# Who pays for the 0.3 V rail? Notes on the energy of a low-swing link

## The result, and the line I distrust

I take a wire of capacitance $C$ to ground. A rising bit charges it from 0 to $V_s$, and a falling bit discharges it to ground. The wire settles fully in each bit time. The main supply is at $V_{dd}$, and I write $s=V_s/V_{dd}$. I count energy per rising transition, because a fall draws nothing from a supply.

A rise needs the charge $CV_s$. I compare two ways to provide it.

- **From the main supply.** A series element passes the charge from $V_{dd}$ and holds the driver's rail at $V_s$. Every coulomb that reaches the wire leaves the main supply at $V_{dd}$, so the energy drawn is $CV_{dd}V_s$.
- **From a dedicated supply at $V_s$.** The same charge leaves a source at the lower voltage, so the energy drawn is $CV_s^2$.

A full-swing wire draws $CV_{dd}^2$. Relative to that, the two energies are $s$ and $s^2$, and the fractional savings are $1-s$ and $1-s^2$.

For the dedicated supply the derivation is one integral. With a driver resistance $R$,

$$E=\int_0^\infty V_s\,\frac{V_s}{R}\,e^{-t/RC}\,dt = CV_s^2 .$$

The integral is sound, but it stops at the terminal of the low rail. The ratio $s^2$ then compares energy counted at that terminal with full-swing energy counted at the main supply. If the low rail is itself made from the main supply, the comparison contains a hidden assumption: **the conversion from $V_{dd}$ to $V_s$ loses nothing.** That is the assumption I drop here.

The series element already shows what is at stake. It also makes a rail at $V_s$, and with it the bill at the main supply is $CV_{dd}V_s$. The gap between the linear and the quadratic law is therefore a statement about the converter, since the wire takes the same charge in both cases.

## A converter I can solve

I want a converter that becomes lossless in some limit, so that the first correction has a clear small parameter. A switched-capacitor step-down converter with ratio $n:1$ does this. It has $n-1$ equal flying capacitors, each of capacitance $C_f$, and it alternates between two phases:

1. The flying capacitors are in series, and the string connects the main supply to the low rail.
2. The flying capacitors are in parallel between the low rail and ground.

My premises are these:

- each phase lasts long enough for the capacitors to settle;
- a reservoir on the low rail is large enough to hold $V_s$ constant within a cycle;
- the flying capacitors have no stray capacitance;
- the energy that operates the switches and the drivers' gates is not counted.

At the end of phase 2 each flying capacitor sits at $V_s$. In phase 1 the string must span $V_{dd}-V_s$. The capacitors are equal and carry the same charge, so each ends at $(V_{dd}-V_s)/(n-1)$. The charge through the string is

$$q=C_f\left(\frac{V_{dd}-V_s}{n-1}-V_s\right)=\frac{C_f\,(V_{dd}-nV_s)}{n-1}.$$

This charge leaves the main supply once. It reaches the low rail in phase 1, and in phase 2 each of the $n-1$ capacitors releases the same amount again. The low rail receives

$$Q=q+(n-1)q=nq .$$

So the main supply gives up one coulomb for every $n$ coulombs delivered. This is where the converter beats the series element, which trades them one for one.

The expression for $q$ also shows where the loss comes from. To deliver any charge at all, the converter needs $V_{dd}>nV_s$. The rail has to sit below its unloaded value $V_{dd}/n$, and the shortfall grows with the load.

## The first correction

Let $M$ be the mean number of rising transitions, over the whole link, in one converter cycle. They take the charge $Q=MCV_s$. In the steady state this equals $nq$:

$$MCV_s=\frac{nC_f\,(V_{dd}-nV_s)}{n-1}.$$

Solving for the main voltage gives

$$V_{dd}=nV_s(1+\delta),\qquad \delta=\frac{n-1}{n^2}\,\frac{MC}{C_f}.$$

The main supply delivers $qV_{dd}$ per cycle. With $q=MCV_s/n$, its energy per rising transition is

$$E_{\rm main}=\frac{CV_sV_{dd}}{n}=CV_s^2\,(1+\delta).$$

That is the correction. Its small parameter is the wire capacitance charged in one converter cycle, measured against one flying capacitor. When $MC/C_f\to0$, the quadratic law returns.

With $V_s$ read as the actual swing, no higher terms follow: within the premises above, $1+\delta$ is the whole factor.

### Check by counting heat

I prefer not to trust a charge balance until an energy balance agrees with it. Let $\Delta=V_{dd}-nV_s$. At the start of phase 1 the loop has a voltage mismatch $\Delta$ across a series capacitance $C_f/(n-1)$. Settling through a resistance turns

$$\frac12\,\frac{C_f}{n-1}\,\Delta^2$$

into heat. At the start of phase 2 each flying capacitor is $\Delta/(n-1)$ above the rail, so the $n-1$ of them together lose

$$(n-1)\,\frac12\,C_f\left(\frac{\Delta}{n-1}\right)^2=\frac12\,\frac{C_f}{n-1}\,\Delta^2 .$$

The two phases lose equal amounts, with the sum $C_f\Delta^2/(n-1)=q\Delta$. The other route gives input minus output, $qV_{dd}-nqV_s=q\Delta$. They agree. The switch resistance has dropped out, so a better switch does not lower this loss once the phases settle.

The heat per cycle goes as $\Delta^2$ while the delivered charge goes as $\Delta$. The loss per delivered coulomb is therefore proportional to $\Delta$, which is why the correction is of first order in the load.

## A trap in the sign

I first wrote that loading the converter raises the energy. That depends on what I hold fixed.

**Swing held fixed.** The main voltage is raised until the loaded rail reaches the wanted $V_s$. Then $E_{\rm main}=CV_s^2(1+\delta)$, and the correction is positive.

**Main voltage held fixed.** The unloaded rail is $V_0=V_{dd}/n$, and under load it sags to $V_s=V_0/(1+\delta)$. Substituting,

$$E_{\rm main}=CV_sV_0=\frac{CV_0^2}{1+\delta}=CV_0^2\,(1-\delta+\dots).$$

Measured against the planned energy $CV_0^2$, the correction is now negative. There is no contradiction. The wire swings less than planned, by the factor $1/(1+\delta)$. The energy at the low rail would fall by the square of that factor, and the converter's loss cancels one of the two powers.

For the link below I hold the swing fixed, because a 0.3 V supply should mean 0.3 V under load.

## How large it is for the link

The setting fixes the low rail at 0.3 V. Everything else about the link is a model with assumed parameters:

- 64 wires, each with an assumed capacitance of 0.2 pF;
- an assumed link clock of 2 GHz, with one bit per wire per clock period;
- a 3:1 converter with an assumed clock of 100 MHz;
- two flying capacitors, each with an assumed value of 200 pF.

The bits are independent, with 0 and 1 equally likely. A rise needs a 0 followed by a 1, which has probability $1/4$. The mean number of rises per converter cycle is then

$$M=\frac{N}{4}\,\frac{f_{\rm link}}{f_{\rm conv}},$$

where $N$ is the number of wires. This comes to 320 rises, which charge a total wire capacitance of 64 pF in each cycle. For $n=3$ the coefficient $(n-1)/n^2$ is $2/9$, and

$$\delta=\frac29\,\frac{MC}{C_f}$$

gives **7.11 %**.

To hold the loaded rail at 0.3 V, the main supply must be at 0.964 V instead of the lossless value of 0.900 V. Per rising transition, the low rail delivers 18 fJ and the main supply pays 19.3 fJ. Over the whole link the difference is a mean power of 0.0410 mW. The heat formula, $C_f\Delta^2/2$ per converter cycle for $n=3$, gives 0.0410 mW.

If I instead leave the main supply at 0.900 V, the rail sags to 0.280 V, and the main supply pays 16.8 fJ per rise. This is the trap in the sign, in numbers.

### Check without a perfectly stiff rail

The derivation held $V_s$ constant within a cycle. To find the effect of that step on the rail voltage, I give the reservoir a finite capacitance $GC_f$ and follow the voltages through a cycle for $n=3$. Let $v$ be the voltage on each flying capacitor and $u$ the rail voltage, both in units of $V_{dd}$. Phase 1 moves a charge $q$, in units of $C_fV_{dd}$:

$$q=\frac{1-2v-u}{2+1/G},\qquad v'=v+q,\qquad u'=u+\frac{q}{G}.$$

Phase 2 brings all capacitors to the common voltage

$$x=\frac{2v'+Gu'}{2+G}.$$

With the switches open, the link then takes its charge from the reservoir. I count this charge as $MC$ times the rail voltage at the end of phase 2, which leaves

$$v''=x,\qquad u''=x\left(1-\frac{MC}{GC_f}\right).$$

In the steady state the cycle returns $v$ and $u$ to their starting values, so $v=x$ and $u=x[1-MC/(GC_f)]$. Phase 2 then requires $3q=xMC/C_f$, and with the expression for $q$ this gives

$$x=\frac{1}{3\left[1+\delta\left(1-1/G\right)\right]}.$$

For an assumed $G$ of 20, the rail stands at 0.31224 of the main voltage after phase 2 and at 0.30724 after the link has taken its charge. The constant-rail formula $1/[3(1+\delta)]$ gives 0.31120. The first value lies above it by 0.333 %, the second below it by 1.27 %. Both departures vanish as $G\to\infty$.

## When the main voltage is not mine to choose

So far I adjusted the main supply to suit the converter. Suppose instead that the rest of the chip fixes it at an assumed 1.1 V. A 4:1 converter is then ruled out, because its unloaded output of 0.275 V is below the rail I need. I stay with 3:1.

Now both voltages are given, and $V_{dd}=nV_s(1+\delta)$ has to be read backwards:

$$\delta=\frac{V_{dd}}{nV_s}-1 .$$

This gives 22.2 %, whatever the size of the capacitors. Larger capacitors cannot reduce it. They change the converter clock at which the rail settles at the wanted voltage. With the assumed link and capacitors, that clock is

$$f_{\rm conv}=\frac{2}{9\delta}\,\frac{N}{4}\,\frac{C}{C_f}\,f_{\rm link},$$

or 32 MHz. It is slower than before, because each cycle now moves more charge across a larger mismatch.

The two cases side by side, as energy per rising transition:

| Quantity | Main supply adjusted | Main supply fixed |
|---|---:|---:|
| Main voltage (V) | 0.964 | 1.1 |
| Counted at the low rail, $CV_s^2$ (fJ) | 18 | 18 |
| Paid by the main supply, 3:1 converter (fJ) | 19.3 | 22 |
| Paid by the main supply, series element (fJ) | 57.8 | 66 |
| Full swing, $CV_{dd}^2$ (fJ) | 186 | 242 |
| Correction $\delta$ (%) | 7.11 | 22.2 |

In each column the series element costs three times as much as the converter. This follows from $E_{\rm main}=CV_sV_{dd}/n$: the advantage over the series element is $n$, whatever the load.

## What becomes of the quadratic law

Divide the corrected energy by the full-swing energy at the same main voltage:

$$\frac{E_{\rm main}}{CV_{dd}^2}=\frac{s}{n},\qquad ns\le 1 .$$

I did not expect this when I started. For a given converter ratio the energy is **linear** in the swing, with a slope reduced by $n$. If I lower the swing by slowing the converter and letting the rail sag, I save in proportion to $s$ and no faster.

The quadratic law survives as a lower bound. Since $1/n\ge s$, the ratio $s/n$ is at least $s^2$, and the two meet at $s=1/n$, where the converter carries no load. Each integer $n$ gives a straight line that ends on the parabola. To follow the parabola downwards I have to change $n$ as I go. The case $n=1$ is the line $s$ of the series element.

The straight lines $s/n$ lie above the parabola $s^2$ until they meet it, as plotted here for fixed $n=1$, 2 and 3 and swings up to $s=1/3$. The 3:1 line reaches the parabola at the right edge, where that converter carries no load, while the other two are still well above it.

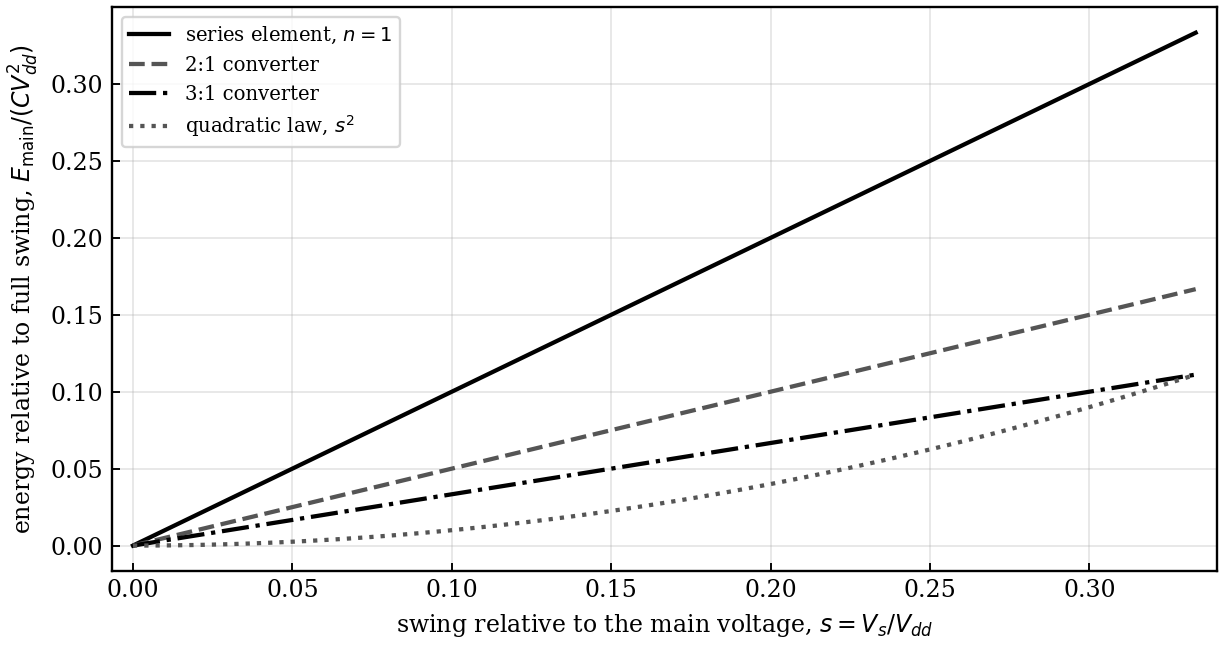

The fractional saving hides most of this. With the main supply adjusted, the quadratic law promises a saving of 90.3 % over full swing, and the converter delivers 89.6 %. The series element delivers 68.9 %. The first two differ by $s^2\delta$, so a small $s$ shrinks the visible effect of $\delta$. For an energy budget I quote $\delta$ itself, because it multiplies what the link really draws.

## What it takes to shrink the correction

With the main supply free to be adjusted, $\delta$ can be bought down. It is fair to compare converters at equal total flying capacitance $C_t=(n-1)C_f$, which gives

$$\delta=\left(\frac{n-1}{n}\right)^2\frac{MC}{C_t}.$$

At fixed $C_t$ and fixed load the correction grows with $n$. For the assumed total of 400 pF, a 2:1 converter would have 4 %, the 3:1 converter has 7.11 %, and a 4:1 converter would have 9 %. Each needs its own main voltage, $nV_s(1+\delta)$, to hold the same rail.

Suppose I want the 3:1 converter's correction down to 2 %. At the same converter clock I need a total flying capacitance of 1420 pF. With the original capacitors I need a converter clock of 356 MHz instead, because $M$ falls as the clock rises. The product $C_tf_{\rm conv}$ sets the result, so I can trade one for the other as long as each phase still settles.

The rule I keep from this: $CV_s^2$ is the energy at the low rail. At the main supply it becomes $CV_s^2(1+\delta)$, with $1+\delta=V_{dd}/(nV_s)$. Two voltages and the conversion ratio are enough to find the correction, under the premises listed with the converter.